# Which temperature sets the Debye length when electrons are part cold, part hot?

Consider an argon capacitive plasma whose electrons form two Maxwellian populations: a fraction $a=$ 0.9 at $T_c=$ 0.5 eV and a fraction $1-a=$ 0.1 at $T_h=$ 3 eV. Two candidates for a single effective temperature are

$$\frac{1}{T_{\rm eff}}=\frac{a}{T_c}+\frac{1-a}{T_h},\qquad \bar T=aT_c+(1-a)T_h .$$

The first is the harmonic mean, and the second gives the mean kinetic energy $\tfrac32\bar T$. A model with two cells decides which of them governs linear shielding.

**Conventions.** Temperatures are in energy units, $e>0$ is the elementary charge, and an electron carries $-e$. The ions are singly charged, uniform and immobile, so the shielding is by electrons alone. The fields are static.

## The two-cell model

Take two adjoining cells of equal width $d$ and equal area. The charge of each cell sits on its midplane, so the two charged planes are a distance $d$ apart. The mean electron density is $n$, equal to the ion density. Each population keeps its number and its temperature, and its electrons may move between the cells.

Now place a test charge $+\sigma$ per area in cell 1 and $-\sigma$ in cell 2. Let $u=\phi_1-\phi_2$ be the resulting voltage.

**Step 1: share out the electrons.** Population $j$ has fraction $a_j$ and temperature $T_j$. Its occupation of cell $i$ is proportional to $\exp(e\phi_i/T_j)$. Per unit area, the two cells together hold $2a_jnd$ of its electrons, so cell 1 holds

$$\frac{2a_jnd}{1+e^{-eu/T_j}}=a_jnd\left[1+\tanh\frac{eu}{2T_j}\right].$$

The excess over the uniform filling is $a_jnd\tanh(eu/2T_j)$. Cell 2 has the equal deficit.

**Step 2: apply Gauss's law.** The net charge per area in cell 1 is

$$\sigma_1=\sigma-end\sum_j a_j\tanh\frac{eu}{2T_j},$$

and cell 2 carries $-\sigma_1$. The field between the planes is $\sigma_1/\varepsilon_0$, hence $u=\sigma_1d/\varepsilon_0$. Let $u_0=\sigma d/\varepsilon_0$ be the voltage without electron response, and let $U_s=end^2/\varepsilon_0$. Then

$$u_0=u+U_s\left[a\tanh\frac{eu}{2T_c}+(1-a)\tanh\frac{eu}{2T_h}\right].$$

This is the closed-form solution of the model, with the applied quantity $u_0$ as a function of the response $u$. The right side rises steadily from $-\infty$ to $\infty$, so each $u_0$ has one $u$.

**Step 3: take the slope at zero.** Since $\tanh x$ has slope 1 at $x=0$,

$$\left.\frac{du_0}{du}\right|_{u=0}=1+\frac{eU_s}{2}\left[\frac{a}{T_c}+\frac{1-a}{T_h}\right]=1+\frac{d^2}{2\lambda_D^2},$$

$$\lambda_D=\sqrt{\frac{\varepsilon_0T_{\rm eff}}{e^2n}} .$$

The harmonic mean follows from the response itself: a potential changes the density of population $j$ in proportion to $a_j/T_j$, and these density changes add. The temperatures themselves are never averaged.

## Numbers

The model needs three more parameters, all assumed: a density $n=$ 10¹⁰ cm$^{-3}$, a cell width $d=$ 0.1 mm, and an unshielded voltage $u_0=$ 0.03 V. The linear prediction is $u=u_0/(1+d^2/2\lambda^2)$, with $\lambda$ computed from either candidate temperature.

| Quantity | Harmonic mean | Mean-energy temperature |
|---|---:|---:|
| Temperature (eV) | 0.545 | 0.750 |
| Length $\lambda$ (mm) | 0.0549 | 0.0644 |
| Predicted $u$ (V) | 0.01128 | 0.01360 |

Solving the full equation of Step 2, with both hyperbolic tangents kept, gives $u=$ 0.01128 V. This selects the harmonic column.

The test can also be run backwards. Insert the full solution into the linear formula and solve for the temperature:

$$T_{\rm fit}=\frac{e^2nd^2}{2\varepsilon_0(u_0/u-1)} .$$

The result is 0.5455 eV, against $T_{\rm eff}=$ 0.5455 eV.

The small remaining difference comes from the curvature of $\tanh x=x-x^3/3+\dots$. To leading order it raises the voltage above the linear value $u_{\rm lin}$ by the relative amount

$$\frac{u-u_{\rm lin}}{u_{\rm lin}}\simeq\frac{U_s e^3u_{\rm lin}^2}{24\,(1+d^2/2\lambda_D^2)}\left[\frac{a}{T_c^3}+\frac{1-a}{T_h^3}\right].$$

This formula gives 2.60 × 10⁻⁵, and the full solution gives 2.60 × 10⁻⁵. The correction vanishes as $u_0^2$, so the harmonic mean is the exact small-signal result of the model.

## Comparison with the general statement

In a continuous plasma, let the electron distribution depend on total energy alone, as a sum of two Maxwell–Boltzmann terms valid at all energies. Integration over velocity gives the density $n\sum_j a_j\exp(e\phi/T_j)$, where $n$ is the density at $\phi=0$. Poisson's equation, linearised for $e|\phi|\ll T_c,T_h$, becomes

$$-\nabla^2\phi+\frac{\phi}{\lambda_D^2}=\frac{\rho_{\rm ext}}{\varepsilon_0},$$

with the same $\lambda_D$ as in the model. For an external charge density $\rho_k\cos kx$ the potential amplitude is

$$\phi_k=\frac{\rho_k/\varepsilon_0}{k^2+1/\lambda_D^2},\qquad \frac{\phi_k}{\phi_k^{(0)}}=\frac{1}{1+1/(k^2\lambda_D^2)},$$

where $\phi_k^{(0)}$ is the amplitude without electron response.

The two cells obey the same law. With the potentials $(u/2,-u/2)$, the operator $-\nabla^2$ is replaced by

$$\frac{1}{d^2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix},$$

which multiplies this pattern by $K^2=2/d^2$. Putting $K^2$ in place of $k^2$ gives $u/u_0=1/(1+d^2/2\lambda_D^2)$, the result of Step 3. The geometry enters through $K$, while $T_{\rm eff}$ is the same in both descriptions.

The two means can also be read directly from the distribution $g(v)$ of one velocity component, normalised to 1:

$$\frac1{T_{\rm eff}}=-\int_{-\infty}^{\infty}\frac{1}{m_ev}\frac{dg}{dv}\,dv,\qquad \bar T=\int_{-\infty}^{\infty}m_ev^2g\,dv .$$

For a Maxwellian component, $-(dg_j/dv)/(m_ev)=g_j/T_j$. The first integral therefore adds inverse temperatures, and the second adds temperatures.

## What the hot electrons contribute

Multiplying the two definitions gives

$$\frac{\bar T}{T_{\rm eff}}=1+a(1-a)\frac{(T_h-T_c)^2}{T_cT_h}.$$

For $0<a<1$ and $T_h\ne T_c$, the mean-energy temperature thus exceeds $T_{\rm eff}$ and overestimates the Debye length. Here the length is too large by a factor of 1.17.

The hot population's share of each quantity shows the cause:

- Its share of the mean kinetic energy is $(1-a)T_h/\bar T=$ 0.400.
- Its share of the shielding response is $(1-a)T_{\rm eff}/T_h=$ 0.0182.

Doubling $T_h$ at fixed $a$, $T_c$ and $n$ makes the contrast plain. The mean-energy temperature rises from 0.750 to 1.05 eV, while $T_{\rm eff}$ moves from 0.545 to 0.550 eV. In the limit $T_h\to\infty$ the hot electrons stop responding, and $T_{\rm eff}\to T_c/a=$ 0.556 eV. This limit is the shielding by the cold density $an$ alone.

The mean-energy temperature climbs in a straight line as the hot electrons get hotter, while $T_{\rm eff}$ levels off towards the limit $T_c/a$. Both are plotted against $T_h$, starting from $T_h=T_c$, with $a=$ 0.9 and $T_c=$ 0.5 eV held fixed.

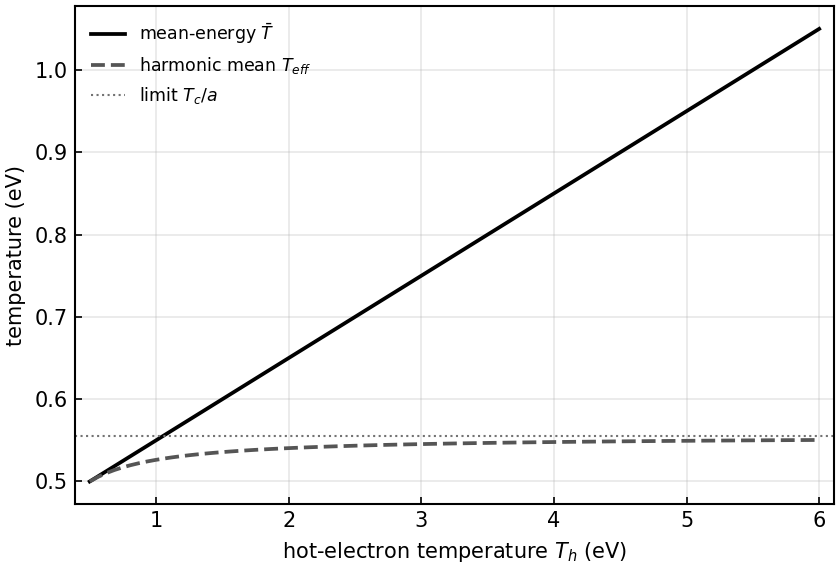

**Working rule.** For static, linear shielding by electrons with immobile ions, add the densities divided by their temperatures:

$$\frac{1}{\lambda_D^2}=\frac{e^2}{\varepsilon_0}\left(\frac{n_c}{T_c}+\frac{n_h}{T_h}\right),\qquad n_c=an,\quad n_h=(1-a)n .$$